\section*{Question: where does the $L^{-3}$ term for a charged cell come from?}

I want the ionisation energy of a copper atom as the difference of two total energies, one for Cu$^+$ and one for Cu. Each species sits alone in a periodic cube with an edge between 8 and 16~\AA, and the ion is compensated by a uniform background. I can follow the leading finite-size term, $-\alpha q^2/(2L)$, but I get lost at the next one, which contains a second moment of the charge. How is it derived, and what is its sign? Is the second moment that of the electrons or that of the total charge? And what happens to it when I move the atom within the cell?

\section*{Answer}

For a charge density that is the same in the periodic and in the isolated system,
\begin{equation}
E_{\rm per}=E_{\rm iso}-\frac{\alpha q^2}{2L}+\frac{2\pi}{3L^3}\left(qQ-p^2\right)+O(L^{-5}).
\label{result}
\end{equation}
Here $q$, $\mathbf p$ and $Q$ are the charge, the dipole and the second moment of one and the same total density, nuclei included. The combination $qQ-p^2$ does not change when the atom is moved. For a cation with its nucleus at the centre of a spherical electron cloud the second term is negative, like the first. The derivation follows.

\subsection*{1. Premises and conventions}

I use Gaussian units, so two charges $q_1,q_2$ at distance $r$ have the energy $q_1q_2/r$. Electrons count as negative charge. The moments are
\begin{equation}
q=\int\rho\,d^3r,\qquad \mathbf p=\int\rho\,\mathbf r\,d^3r,\qquad Q=\int\rho\,r^2\,d^3r ,
\label{moments}
\end{equation}
and $p^2=\mathbf p\cdot\mathbf p$. The premises are these.

\begin{enumerate}
\item The cell is a cube of edge $L$ in vacuum. The density $\rho$ of one atom or molecule is confined to a region of diameter $D<L$.
\item The same $\rho$ is used in the isolated and in the periodic system.
\item In the periodic system a uniform background of density $-q/L^3$ makes the cell neutral, and the electrostatic potential is periodic.
\item All other parts of the total energy, such as the kinetic and exchange-correlation energies, have the same value in both systems.
\end{enumerate}

By premise 4 the difference $E_{\rm per}-E_{\rm iso}$ is purely electrostatic. If $\rho$ contains point nuclei, the infinite energy of each point in its own $1/r$ potential is left out of both energies.

\subsection*{2. The periodic energy as a double integral}

Let $\psi$ be the periodic potential of a unit point charge on every lattice point together with its background. It obeys
\begin{equation}
\nabla^2\psi(\mathbf r)=-4\pi\Big[\sum_{\mathbf n}\delta(\mathbf r-L\mathbf n)-\frac1{L^3}\Big],
\qquad \int_{\rm cell}\psi\,d^3r=0 ,
\label{poisson}
\end{equation}
where $\mathbf n$ runs over all integer vectors. By superposition, the potential of the full periodic system is
\begin{equation}
\phi(\mathbf r)=\int\rho(\mathbf r')\,\psi(\mathbf r-\mathbf r')\,d^3r' ,
\end{equation}
and it also has zero mean. The energy per cell is half the integral of charge density times potential over one cell. The background contributes $-q/L^3$ times the integral of $\phi$ over the cell, which is zero. The periodic copies of $\rho$, integrated over one cell, give the same as one copy integrated over all space. Hence
\begin{equation}
E^{\rm es}_{\rm per}=\frac12\iint\rho(\mathbf r)\rho(\mathbf r')\,\psi(\mathbf r-\mathbf r')\,d^3r\,d^3r' .
\label{eper}
\end{equation}
The choice of zero mean does not affect this energy: a constant $c$ added to $\phi$ changes it by $c/2$ times the total charge of the cell, background included, and that charge is zero.

The isolated energy is the same double integral with $1/|\mathbf r-\mathbf r'|$ in place of $\psi$. With
\begin{equation}
v(\mathbf r)=\psi(\mathbf r)-\frac1r
\end{equation}
the difference becomes
\begin{equation}
E_{\rm per}-E_{\rm iso}=\frac12\iint\rho(\mathbf r)\rho(\mathbf r')\,v(\mathbf r-\mathbf r')\,d^3r\,d^3r' .
\label{diff}
\end{equation}
This holds for point nuclei too. A nucleus loses its own $1/r$ in both energies but keeps $v(0)$, its interaction with its images and the background.

\subsection*{3. The constant $\alpha$}

Define $\alpha$ by $v(0)=-\alpha/L$. To compute it, solve (\ref{poisson}) by a Fourier series. The wave vectors are $2\pi\mathbf m/L$ with integer vectors $\mathbf m$, and in the scaled position $\mathbf u=\mathbf r/L$
\begin{equation}
L\psi=\sum_{\mathbf m\ne0}\frac{e^{2\pi i\mathbf m\cdot\mathbf u}}{\pi m^2}
=\int_0^\infty\Big[\sum_{\mathbf m}e^{-\pi m^2t}e^{2\pi i\mathbf m\cdot\mathbf u}-1\Big]dt .
\label{theta}
\end{equation}
The second form follows from $\int_0^\infty e^{-\pi m^2t}\,dt=1/(\pi m^2)$; it gives the series its meaning at every $\mathbf u$ off the lattice. Poisson's summation formula rewrites the sum under the integral as
\begin{equation}
\sum_{\mathbf m}e^{-\pi m^2t}e^{2\pi i\mathbf m\cdot\mathbf u}=t^{-3/2}\sum_{\mathbf n}e^{-\pi|\mathbf u-\mathbf n|^2/t}.
\label{psum}
\end{equation}
The term $\mathbf n=0$ on the right, integrated over all $t$, gives the bare Coulomb potential:
\begin{equation}
\int_0^\infty t^{-3/2}e^{-\pi u^2/t}\,dt=\int_0^\infty s^{-1/2}e^{-\pi u^2s}\,ds=\frac1u ,
\end{equation}
with $s=1/t$. Subtract it from (\ref{theta}) and let $u\to0$. With $\theta(t)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2t}$,
\begin{equation}
-\alpha=\int_0^\infty\left[\theta(t)^3-1-t^{-3/2}\right]dt .
\end{equation}
Split the integral at $t=1$. Above 1, the term $-t^{-3/2}$ contributes $-2$. Below 1, the term $-1$ contributes $-1$. What remains below 1 is transformed with $\theta(t)=t^{-1/2}\theta(1/t)$, the one-dimensional case of (\ref{psum}) at $\mathbf u=0$, and again $s=1/t$:
\begin{equation}
\int_0^1\left[\theta(t)^3-t^{-3/2}\right]dt=\int_1^\infty s^{-1/2}\left[\theta(s)^3-1\right]ds .
\end{equation}
Collecting the pieces,
\begin{equation}
\alpha=3-\int_1^\infty\left(1+t^{-1/2}\right)\left[\theta(t)^3-1\right]dt .
\label{alpha}
\end{equation}
Numerical integration gives $\alpha=$ 2.83730.

\subsection*{4. The quadratic term of the kernel}

Inside the ball $r<L$ the origin is the only lattice point. Since $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, the delta function cancels in $v$ and (\ref{poisson}) leaves
\begin{equation}
\nabla^2v=\frac{4\pi}{L^3}\qquad(r<L).
\end{equation}
The function $2\pi r^2/(3L^3)$ has this same Laplacian, because $\nabla^2r^2=6$. Therefore
\begin{equation}
h(\mathbf r)=v(\mathbf r)+\frac{\alpha}{L}-\frac{2\pi r^2}{3L^3}
\label{h}
\end{equation}
is harmonic in the ball, hence smooth there, and $h(0)=0$.

The symmetry of the cube fixes its low orders. Inversion leaves $h$ unchanged, so the Taylor series of $h$ has no odd orders. The second-order part is a quadratic form in $x,y,z$. Reflection of a single axis removes the mixed products $xy$, $yz$ and $zx$. Permutation of the axes makes the three remaining coefficients equal, so the form is $c\,r^2$. Its Laplacian is $6c$, and this must vanish for a harmonic function, so $c=0$. The expansion of $h$ thus begins at fourth order.

The power of $L$ follows from scaling. By (\ref{theta}), $L\psi$ depends on $\mathbf r/L$ alone, and so does $Lh=\eta(\mathbf r/L)$. Taylor's theorem gives $|\eta(\mathbf u)|\le C u^4$ for $u\le1/2$ with some constant $C$. Hence
\begin{equation}
\psi(\mathbf r)=\frac1r-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}+h(\mathbf r),\qquad |h(\mathbf r)|\le\frac{C\,r^4}{L^5}\quad(r\le L/2).
\label{kernel}
\end{equation}

The positive sign of the quadratic term comes from the background: a uniform negative charge density has a potential with positive Laplacian.

\subsection*{5. From the kernel to the energy}

Insert (\ref{kernel}) into (\ref{diff}). The constant gives
\begin{equation}
-\frac{\alpha}{2L}\iint\rho(\mathbf r)\rho(\mathbf r')\,d^3r\,d^3r'=-\frac{\alpha q^2}{2L}.
\end{equation}
For the quadratic term, expand $|\mathbf r-\mathbf r'|^2=r^2+r'^2-2\,\mathbf r\cdot\mathbf r'$. Each of the first two parts integrates to $qQ$, and the last one to $-2p^2$:
\begin{equation}
\iint\rho(\mathbf r)\rho(\mathbf r')\,|\mathbf r-\mathbf r'|^2\,d^3r\,d^3r'=2\left(qQ-p^2\right).
\label{pairs}
\end{equation}
The 2 cancels the factor $\frac12$ of (\ref{diff}), which leaves
\begin{equation}
\frac12\cdot\frac{2\pi}{3L^3}\cdot2\left(qQ-p^2\right)=\frac{2\pi}{3L^3}\left(qQ-p^2\right).
\end{equation}
For $L\ge2D$ every pair of points in $\rho$ satisfies $|\mathbf r-\mathbf r'|\le L/2$. The contribution of $h$ is then at most $C/(2L^5)$ times the integral of $|\rho(\mathbf r)\rho(\mathbf r')|\,|\mathbf r-\mathbf r'|^4$, which does not depend on $L$. This proves (\ref{result}).

To recover the isolated energy, the two terms are subtracted:
\begin{equation}
E_{\rm iso}=E_{\rm per}+\frac{\alpha q^2}{2L}-\frac{2\pi}{3L^3}\left(qQ-p^2\right)+O(L^{-5}).
\end{equation}

\subsection*{6. Which density, and which origin?}

Both factors in (\ref{diff}) are the total density. The moments in (\ref{pairs}) must therefore come from that density as well. 

Now move the origin to $\mathbf b$, so that positions become $\mathbf r-\mathbf b$. The moments change to
\begin{equation}
\mathbf p'=\mathbf p-q\mathbf b,\qquad Q'=Q-2\,\mathbf b\cdot\mathbf p+q\,b^2 .
\end{equation}
Then
\begin{equation}
qQ'-p'^2=qQ-2q\,\mathbf b\cdot\mathbf p+q^2b^2-p^2+2q\,\mathbf b\cdot\mathbf p-q^2b^2=qQ-p^2 .
\end{equation}
So $Q$ by itself depends on the origin if $q$ or $\mathbf p$ is nonzero, but the energy term does not. For $q\ne0$ one may put the origin at the centre of charge $\mathbf p/q$. The dipole is then zero and the term reduces to $2\pi qQ/(3L^3)$. For $q=0$ the second moment drops out and $-2\pi p^2/(3L^3)$ is left.

The positions in these integrals belong to one unbroken copy of the atom. If the atom straddles a cell face, its parts have to be joined before the moments are taken.

\subsection*{7. Spherical densities have no remainder}

Let $\rho$ be spherically symmetric about the origin and confined to a radius $a<L/2$. For a fixed $\mathbf r'$ with $r'\le a$, the function $h(\mathbf r-\mathbf r')$ is harmonic in $\mathbf r$ for $r<L-a$, which covers the whole density. The mean value of a harmonic function over a sphere equals its value at the centre, so
\begin{equation}
\int\rho(\mathbf r)\,h(\mathbf r-\mathbf r')\,d^3r=q\,h(-\mathbf r').
\end{equation}
The integral over $\mathbf r'$ works in the same way and gives $q^2h(0)=0$. Since $\mathbf p=0$ as well,
\begin{equation}
E_{\rm per}-E_{\rm iso}=-\frac{\alpha q^2}{2L}+\frac{2\pi qQ}{3L^3}
\qquad\text{(spherical, }a<L/2).
\label{sphere}
\end{equation}
In particular, a neutral spherical atom has no shift at all.

\subsection*{8. If the density relaxes}

Suppose each energy is instead minimised over one common set of electronic states, all of which satisfy premises 1, 3 and 4. Let $s_{\rm p}$ minimise $E_{\rm per}$ and $s_{\rm i}$ minimise $E_{\rm iso}$, and write $\Delta[s]=E_{\rm per}[s]-E_{\rm iso}[s]$ for the shift at fixed state. From $E_{\rm per}[s_{\rm p}]\le E_{\rm per}[s_{\rm i}]$ and $E_{\rm iso}[s_{\rm i}]\le E_{\rm iso}[s_{\rm p}]$ it follows that
\begin{equation}
\Delta[s_{\rm p}]\le E_{\rm per}[s_{\rm p}]-E_{\rm iso}[s_{\rm i}]\le\Delta[s_{\rm i}].
\end{equation}
The shift between the two relaxed energies thus lies between two fixed-density shifts. Both contain the same leading term, because $q$ is the same.

\subsection*{9. Numbers for Cu$^+$ and Cu}

Take a spherical model of the two species. All its parameters are assumed, so the energies below belong to the model. In Cu$^+$ a point core of charge $+$11$e$ sits at the centre of 10 electrons. Each electron has the density
\begin{equation}
n(r)=\frac{105}{32\pi a^3}\left(1-\frac{r^2}{a^2}\right)^2\quad(r<a),
\end{equation}
and zero outside, with an assumed radius $a=$ 1.0~\AA. Neutral Cu has one more electron, also spherical, and its density ends at an assumed radius of 3.0~\AA. Both radii are below half of the smallest edge, so (\ref{sphere}) applies to both species.

The density $n$ is normalised to one electron, and its mean square radius is
\begin{equation}
\langle r^2\rangle=a^2\,\frac{\int_0^1x^4(1-x^2)^2\,dx}{\int_0^1x^2(1-x^2)^2\,dx}=a^2\,\frac{8/315}{8/105}=\frac{a^2}{3}.
\end{equation}
The core contributes nothing to $Q$ because it lies at the origin. The ion therefore has $q=+e$, $\mathbf p=0$ and $Q=$ −3.33~$e\,$\AA$^2$.

The ionisation energy is $I=E({\rm Cu}^+)-E({\rm Cu})$, with the removed electron at rest at infinity as the zero of energy. The neutral atom has no shift, so
\begin{equation}
I_{\rm per}(L)-I_{\rm iso}=-\frac{\alpha e^2}{2L}+\frac{2\pi eQ}{3L^3}.
\end{equation}
In SI units $e^2$ becomes $e^2/(4\pi\varepsilon_0)=$ 14.40~eV\,\AA. The two terms and their sum are:

\begin{center}
\begin{tabular}{rrrr}
$L$ (\AA) & $L^{-1}$ term (eV) & $L^{-3}$ term (eV) & sum (eV)\\ \hline
8 & -2.554 & -0.196 & -2.750\\
10 & -2.043 & -0.101 & -2.143\\
12 & -1.702 & -0.058 & -1.761\\
16 & -1.277 & -0.025 & -1.301
\end{tabular}
\end{center}

Between the smallest and the largest cube the uncorrected ionisation energy rises by 1.449~eV. Removing the leading term alone leaves a rise of 0.172~eV. Removing both terms gives $I_{\rm iso}$ at every edge in the table. With the sign of the second term reversed, the corrected value at 8~\AA\ would be off by -0.393~eV.

How large an error does each way of correcting leave in the ionisation energy? The plot shows the corrected value minus $I_{\rm iso}$ against the cube edge, for the model ion with its radius fixed at 1.0~\AA. Removing only the leading term leaves a negative error that fades as the cube grows, and reversing the sign of the second term doubles this error at every edge instead of bringing it to zero.

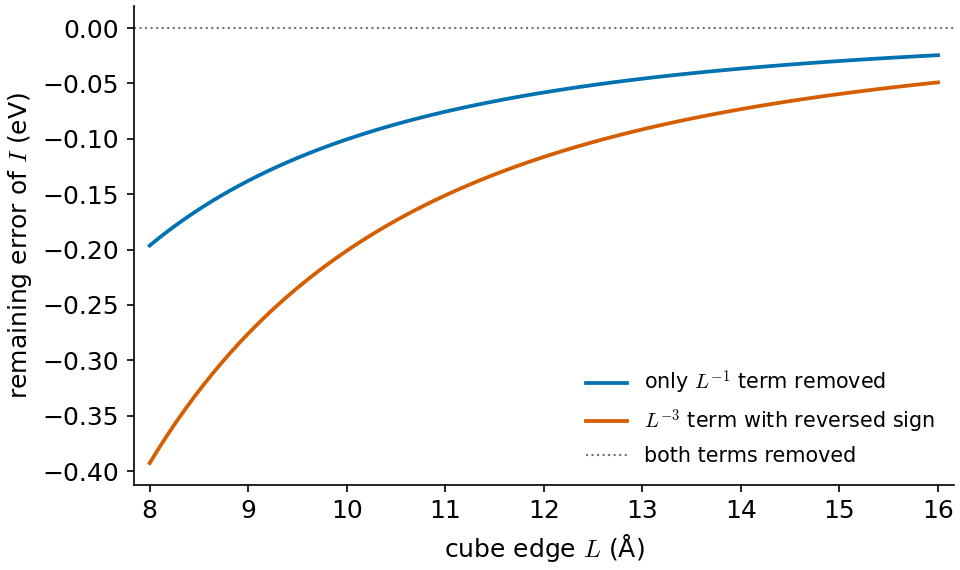

The same cube shows what moving the atom does. Put the ion at the cell centre and the origin at a corner. The second moment is now 44.7~$e\,$\AA$^2$, and $p^2$ is 48.0~$e^2\,$\AA$^2$. Their combination $qQ-p^2$ is again −3.33~$e^2\,$\AA$^2$, and the energy term is still -0.196~eV. Leaving out $p^2$ would turn it into 2.631~eV.